# Appendix: Coulomb interaction and the singly charged fraction of a negative-U vacancy

## A.1 Where the independence of the vacancies enters

A vacancy carries the charge $qe$, where $e$ is the elementary charge and $q=2,1,0$. The degeneracies are $g_2=g_0=1$ and $g_1=g$. Let $E_q+qE_F$ be the formation free energy of an isolated vacancy without its degeneracy term. The Fermi level $E_F$ is measured from the valence-band edge at the spatially averaged electrostatic potential. The transition levels are $\varepsilon(2+/+)=E_1-E_2$ and $\varepsilon(+/0)=E_0-E_1$, and their difference and midpoint are

$$U=\varepsilon(+/0)-\varepsilon(2+/+)=E_0+E_2-2E_1,\qquad E_m=\tfrac12(E_0-E_2).$$

Let the charge states have densities $n_q$, with a fixed total $N$ far below the site density $N_s$. At temperature $T$, with $k$ the Boltzmann constant, their free energy per volume is

$$F=\sum_q n_q\left[E_q+kT\ln\frac{n_q}{g_qN_s}-kT\right]+F_C ,$$

where $F_C$ is the free energy of the Coulomb interaction between defects. Minimising $F+E_F\sum_q qn_q$ at fixed $N$ gives

$$n_q\propto g_q\exp\left(-\frac{E_q+qE_F+\mu_q}{kT}\right),\qquad \mu_q=\frac{\partial F_C}{\partial n_q}. \tag{A1}$$

The Fermi level cancels from the ratio

$$\frac{n_1^2}{n_0n_2}=g^2\exp\left(\frac{U+\mu_0+\mu_2-2\mu_1}{kT}\right). \tag{A2}$$

We define the midpoint by $n_2=n_0$ and write $f=n_1/N$. At the midpoint the left side of (A2) equals $[2f/(1-f)]^2$.

The assumption examined here is that the vacancies are independent, $F_C=0$. All $\mu_q$ then vanish, the midpoint lies at $E_F=E_m$, and the singly charged fraction is

$$f_0=\frac{x}{2+x},\qquad x=g\exp\left(\frac{U}{2kT}\right). \tag{A3}$$

Since $f_0<x/2$, this fraction is exponentially small for $U\ll-kT$.

Equation (A2) shows which part of an interaction can change this result. A contribution to $\mu_q$ that is constant or linear in $q$ drops out of $\mu_0+\mu_2-2\mu_1$. A contribution proportional to $q^2$ survives, and screening supplies one.

## A.2 The interaction free energy

We replace independence by the following premises.

1. The host is an isotropic continuum of static relative permittivity $\epsilon_r$, and the defects are point charges in it.
2. The vacancies are compensated by acceptors of fixed charge $-e$ and density $n_A$. Free electrons and holes are left out.
3. Vacancies and acceptors are mobile enough to reach equilibrium in position, and they form no bound pairs.
4. The coupling is weak, so that the Boltzmann factors describing the screening cloud may be linearised (the Debye–Hückel approximation).

Let $j$ run over all species, with charge numbers $q_j$ and mean densities $n_j$. In a potential $\phi$ the local density is $n_j(1-q_je\phi/kT)$. The mean charges cancel by neutrality, and Poisson's equation outside the central defect becomes

$$\nabla^2\phi=\kappa^2\phi,\qquad \kappa^2=4\pi\ell\sum_j q_j^2n_j,\qquad \ell=\frac{e^2}{4\pi\epsilon_r\epsilon_0kT}. \tag{A4}$$

Here $1/\kappa$ is the screening length and $\ell$ is the Bjerrum length. Two doubly charged vacancies one screening length apart have an unscreened energy $4\kappa\ell\,kT$, so we take premise 4 to mean $4\kappa\ell\ll1$.

The decaying solution around a defect of species $j$ is

$$\phi(r)=\frac{q_je}{4\pi\epsilon_r\epsilon_0}\,\frac{\exp(-\kappa r)}{r}.$$

The energy of the defect's own unscreened field belongs to the isolated defect and is already counted in its formation energy. Subtracting that potential and letting $r\to0$ leaves the potential of the cloud at the defect,

$$\psi_j=-\frac{q_je\kappa}{4\pi\epsilon_r\epsilon_0}.$$

The free energy $F_C$ is the reversible work of switching on all charges together at fixed temperature and densities. When every charge is scaled by $\lambda$, the inverse screening length becomes $\lambda\kappa$ and the cloud potential becomes $\lambda^2\psi_j$. Hence

$$F_C=\sum_j n_jq_je\,\psi_j\int_0^1\lambda^2\,d\lambda=-\frac{kT\kappa^3}{12\pi}.$$

Equation (A4) gives $\partial\kappa/\partial n_q=2\pi\ell q^2/\kappa$, and therefore

$$\mu_q=-q^2\,\delta\,kT,\qquad \delta=\tfrac12\kappa\ell . \tag{A5}$$

In terms of $\delta$, the weak-coupling premise reads $8\delta\ll1$.

## A.3 The corrected occupation

By (A5), screening lowers the $2+$ state by $4\delta kT$ and the $+$ state by $\delta kT$, and leaves the neutral state unchanged. The level $\varepsilon(2+/+)$ thus rises by $3\delta kT$ and $\varepsilon(+/0)$ by $\delta kT$. Their difference and midpoint become

$$U_{\rm eff}=U-2\delta kT,\qquad E_{m,\rm eff}=E_m+2\delta kT .$$

Screening makes $U$ more negative, because the reaction $2V^{+}\to V^{2+}+V^{0}$ raises the sum of the squared charge numbers from 2 to 4.

Inserting (A5) in (A1) gives the fraction at any Fermi level:

$$f=\frac{x\exp(-\delta)}{2\cosh\left[(E_F-E_m)/kT-2\delta\right]+x\exp(-\delta)}. \tag{A6}$$

It remains to find $\delta$. At the midpoint $n_2=n_0=N(1-f)/2$, and neutrality requires $n_A=2n_2+n_1=N$. The sum in (A4) is then $4n_2+n_1+n_A=N(3-f)$. The midpoint fraction solves the pair of equations

$$f=\frac{x\exp(-\delta)}{2+x\exp(-\delta)},\qquad \delta=\sqrt{\pi\ell^3N(3-f)} . \tag{A7}$$

The first equation has the slope $df/d\delta=-f(1-f)$. To first order we may put $f=f_0$ in the second, which gives the first correction to (A3):

$$\boxed{\;\frac{f-f_0}{f_0}\simeq-(1-f_0)\sqrt{\pi\ell^3N(3-f_0)}\;} \tag{A8}$$

The correction is negative and grows as the square root of the vacancy density. For $f_0\ll1$ it reduces to $-\sqrt{3\pi\ell^3N}$, which is independent of $U$ and $g$ and scales as $N^{1/2}(\epsilon_rT)^{-3/2}$.

The same first correction holds if the Fermi level is kept at the unshifted value $E_m$. The hyperbolic cosine in (A6) is then $\cosh2\delta=1+O(\delta^2)$. The densities entering $\kappa$ change by a relative amount of order $\delta$, which also affects $f$ in second order.

Equation (A7) further gives the ratio $f/f_0=\exp(-\delta)\,(2+x)/[2+x\exp(-\delta)]$, so that for $\delta>0$

$$\exp(-\delta)<\frac{f}{f_0}<1 . \tag{A9}$$

The upper bound shows that the exponential smallness of the singly charged fraction survives the interaction.

## A.4 Size for a model of the oxygen vacancy in β-Ga₂O₃

We take $T=$ 1000 K and $\epsilon_r=$ 10.2, the compiled room-temperature static dielectric constant of Ga₂O₃ along $a^*$ (listed by Gopalan 2020). Using this value in all directions and at this temperature is an assumption of the model. We also assume $U=$ −0.6 eV, $g=$ 2 and the three vacancy densities in the table. The numbers that follow are therefore those of the model.

The thermal energy is $kT=$ 86.2 meV and the Bjerrum length is $\ell=$ 1.64 nm. Independent vacancies have $x=$ 0.0615 and $f_0=$ 2.98 %. The table lists the solution of (A7) together with the first-order result (A8).

| Quantity | Low density | Middle density | High density |
|---|---|---|---|
| $N$ (cm⁻³), assumed | 10¹⁵ | 10¹⁶ | 10¹⁷ |
| Screening length $1/\kappa$ (nm) | 128 | 40.4 | 12.8 |
| Coupling parameter $8\delta$ | 0.0512 | 0.162 | 0.513 |
| $U_{\rm eff}-U$ (meV) | −1.10 | −3.49 | −11.0 |
| $f$ (%) | 2.97 | 2.93 | 2.80 |
| $(f-f_0)/f_0$ from (A7) (%) | −0.620 | −1.95 | −6.03 |
| $(f-f_0)/f_0$ from (A8) (%) | −0.621 | −1.97 | −6.21 |

At the middle density the interaction moves the midpoint up by 3.49 meV and lowers $U$ by the same amount. The singly charged fraction falls by 1.95 % of its ideal value. In the limit $U\to-\infty$ at the same density, the relative reduction is $1-\exp(-\sqrt{3\pi\ell^3N})$, or 2.02 %. Any $U$ more negative than the assumed one thus gives nearly the same relative correction.

The coupling parameter $8\delta$, which premise 4 requires to be small, reaches unity at $N=$ 3.8 × 10¹⁷ cm⁻³ according to (A7). Below that density $\delta<1/8$, and (A9) limits the relative reduction of the singly charged fraction within the model to less than $1-\exp(-1/8)$, or 11.8 %.

The step from the pair of equations (A7) to the first-order result (A8) is tested in the figure, which shows $(f-f_0)/f_0$ from both against $N$ for $T=$ 1000 K, $\epsilon_r=$ 10.2, $U=$ −0.6 eV and $g=$ 2. The curves merge at low density and are still close at $8\delta=1$, where (A7) gives a reduction of 11.4 % and (A8) gives 12.1 %. Premise 4 fails as this line is approached, so the curves beyond it only continue the formulas.

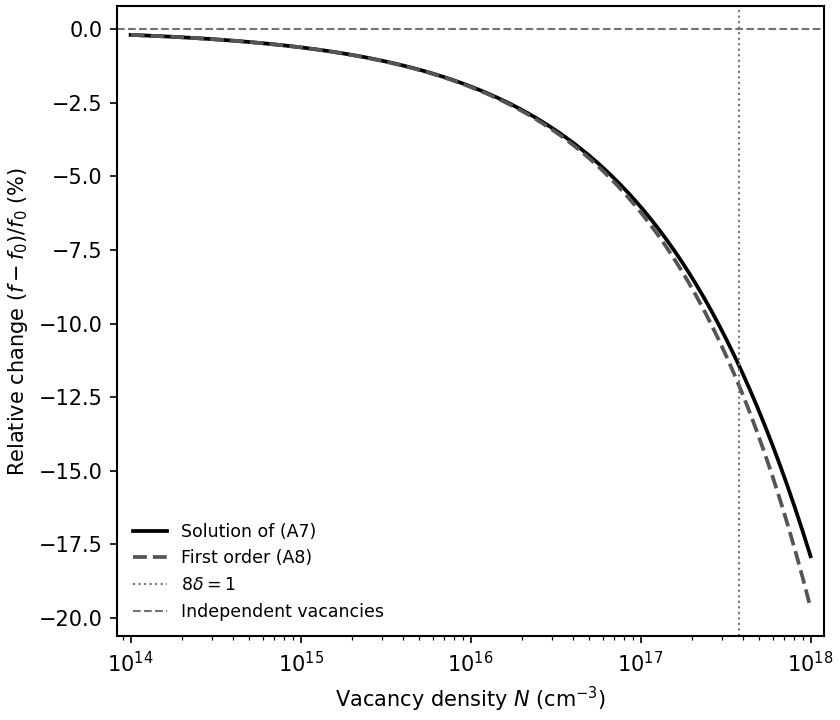

